# Two cells, one pulse train

## Problem

**Lecturer:** Take a model of a Pr-Ca-Mn-O interface cell with one state variable $x$ between 0 and 1. At $x=0$ the cell is fully reset, at $x=1$ fully set. During a set pulse of length $t_1$ and during a reset pulse of length $t_2$ the state obeys, respectively,

$$\frac{dx}{dt}=a(1-x),\qquad \frac{dx}{dt}=-bx .$$

The rates are constants of the model, assumed to be $a$ = 200 s⁻¹ and $b$ = 150 s⁻¹. The pulse lengths are given: $t_1$ = 2 ms and $t_2$ = 4 ms. Set and reset pulses alternate, starting with a set pulse. Between pulses, and while the cell is read, $x$ is assumed to stay put.

At a fixed read voltage the current is assumed to be linear in the state, $I=I_0+(I_1-I_0)x$, with assumed end values $I_0$ = 20 nA and $I_1$ = 120 nA.

Cell P starts at $x=0$, cell Q at $x=1$.

1. Which currents are read after a set pulse and after a reset pulse once the response has become periodic?
2. After how many set pulses does each cell's post-set current lie within 1 nA of its periodic value?

## Solution

**Student:** I object to question 1. Every set pulse pushes $x$ towards 1. After enough of them, the post-set state must be 1.

**Lecturer:** Follow one cycle and see. Start with the set pulse. What does $1-x$ do?

**Student:** Its derivative is $-a(1-x)$, so it decays exponentially. With $A=at_1$, a set pulse maps

$$x\;\to\;1-(1-x)e^{-A}.$$

A reset pulse makes $x$ itself decay. With $B=bt_2$ it maps $x\to xe^{-B}$.

**Lecturer:** Call $y_n$ the state just after the $n$th set pulse. A reset and then a set take you to the next one:

$$y_{n+1}=1-\left(1-y_ne^{-B}\right)e^{-A}=\left(1-e^{-A}\right)+e^{-(A+B)}y_n .$$

Put in $y_n=1$.

**Student:** I get $y_{n+1}=1-e^{-A}(1-e^{-B})$, which is below 1. So 1 can't be the periodic state. The periodic state must reproduce itself, $y_{n+1}=y_n=y^*$:

$$y^*=\frac{1-e^{-A}}{1-e^{-(A+B)}} .$$

The post-reset state follows from one more reset pulse: $z^*=y^*e^{-B}$.

**Lecturer:** Now the numbers, with units.

**Student:**

- $A$ = 200 s⁻¹ × 2 ms = 0.400
- $B$ = 150 s⁻¹ × 4 ms = 0.600
- $y^*$ = 0.5215 and $z^*$ = 0.2862
- after a set pulse: $I$ = 20 nA + (100 nA) × 0.5215 = 72.2 nA
- after a reset pulse: $I$ = 20 nA + (100 nA) × 0.2862 = 48.6 nA

**Lecturer:** Check them against the rate equations. How long does a set pulse need to go from $z^*$ to $y^*$, and a reset pulse to come back?

**Student:** Separating variables gives

$$\frac1a\ln\frac{1-z^*}{1-y^*}\quad\text{and}\quad\frac1b\ln\frac{y^*}{z^*}.$$

These are 2 ms and 4 ms, the two pulse lengths. The loop closes.

But here is a bigger objection. This is a memory cell. P and Q start at opposite ends, and your formula has no initial state in it. Where did the memory go?

**Lecturer:** Into the approach to the periodic state. Subtract the equation for $y^*$ from the one for $y_{n+1}$:

$$y_{n+1}-y^*=e^{-(A+B)}\left(y_n-y^*\right).$$

Since $A+B>0$, the factor is below 1, and the deviation dies out from any start. Here each cycle leaves a fraction 0.368 of it.

**Student:** And the first set pulse? No reset comes before it.

**Lecturer:** Right, so treat it separately. It takes the initial state $x_0$ to $y_1$, and it would take $z^*$ to $y^*$. The set map shrinks the difference between two states by $e^{-A}$, so $y_1-y^*=e^{-A}(x_0-z^*)$. After that, $n-1$ full cycles follow:

$$y_n=y^*+e^{-A}e^{-(n-1)(A+B)}\left(x_0-z^*\right).$$

**Student:** Then question 2 is an inequality. The tolerance in the state is

$\delta$ = (1 nA)/(100 nA) = 0.0100.

I require $|y_n-y^*|\le\delta$ and take logarithms:

$$n\ge 1+\frac{1}{A+B}\ln\frac{e^{-A}|x_0-z^*|}{\delta}.$$

For P, $|x_0-z^*|=z^*$, and the right-hand side is 3.95. For Q, $|x_0-z^*|=1-z^*$, and it is 4.87. Rounding up, P needs 4 set pulses and Q needs 5.

That looks wrong to me. Both cells have the same fading factor, so why do they need different numbers of pulses?

**Lecturer:** The factor is shared, but the starting distance isn't. Q starts farther from $z^*$ than P does. Tabulate the post-set currents from your formula.

| Set pulse $n$ | P (nA) | Q (nA) |
|---|---|---|
| 1 | 52.97 | 120.00 |
| 2 | 65.10 | 89.76 |
| 3 | 69.56 | 78.63 |
| 4 | 71.20 | 74.54 |
| 5 | 71.80 | 73.03 |
| periodic | 72.15 | 72.15 |

**Student:** P climbs to the periodic value and Q falls to it. Fine. But I could have skipped all these exponentials. In the periodic state gain and loss balance over a cycle, so $A(1-x)=Bx$, and $x=A/(A+B)$, which is 0.400. That matches neither of your states.

**Lecturer:** Your balance uses one value of $x$ for both pulses, while $x$ moves during each. Compare the results through

$$f(s)=\frac{1-e^{-s}}{s}=\int_0^1e^{-su}\,du,$$

which decreases as $s$ grows. Then

$$y^*=\frac{A}{A+B}\,\frac{f(A)}{f(A+B)}>\frac{A}{A+B}.$$

**Student:** And for the post-reset state I'd look at the missing part:

$$1-z^*=\frac{1-e^{-B}}{1-e^{-(A+B)}}=\frac{B}{A+B}\,\frac{f(B)}{f(A+B)}>\frac{B}{A+B}.$$

So $z^*<A/(A+B)<y^*$. My value lies between the two readings.

**Lecturer:** And if you shorten both pulses at a fixed ratio $A/B$?

**Student:** Then $f\to1$ everywhere, and both states tend to $A/(A+B)$. My shortcut is the short-pulse limit. But the fading factor $e^{-(A+B)}$ then tends to 1, so the start is forgotten more slowly per cycle.

The periodic state $x$ after a set pulse and after a reset pulse is plotted against the set pulse length $t_1$, with $t_2/t_1$ = 2, $a$ = 200 s⁻¹ and $b$ = 150 s⁻¹ held fixed. Towards short pulses the two curves close in on $A/(A+B)$ = 0.400 from above and below, while long pulses drive them apart towards 1 and 0.

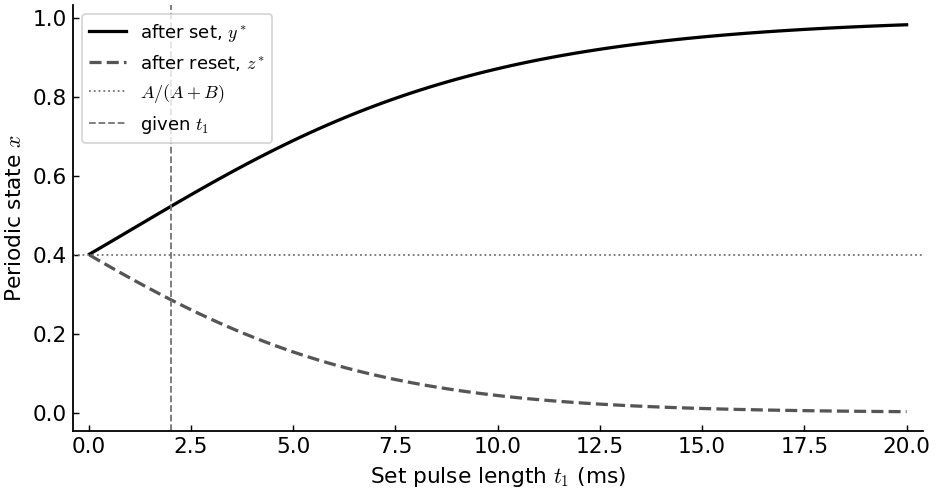

**Lecturer:** Now state the answers.

**Student:** For this model cell, the periodic currents are 72.2 nA after a set pulse and 48.6 nA after a reset pulse. The post-set current is within 1 nA of its periodic value from set pulse 4 onwards for P, and from set pulse 5 onwards for Q.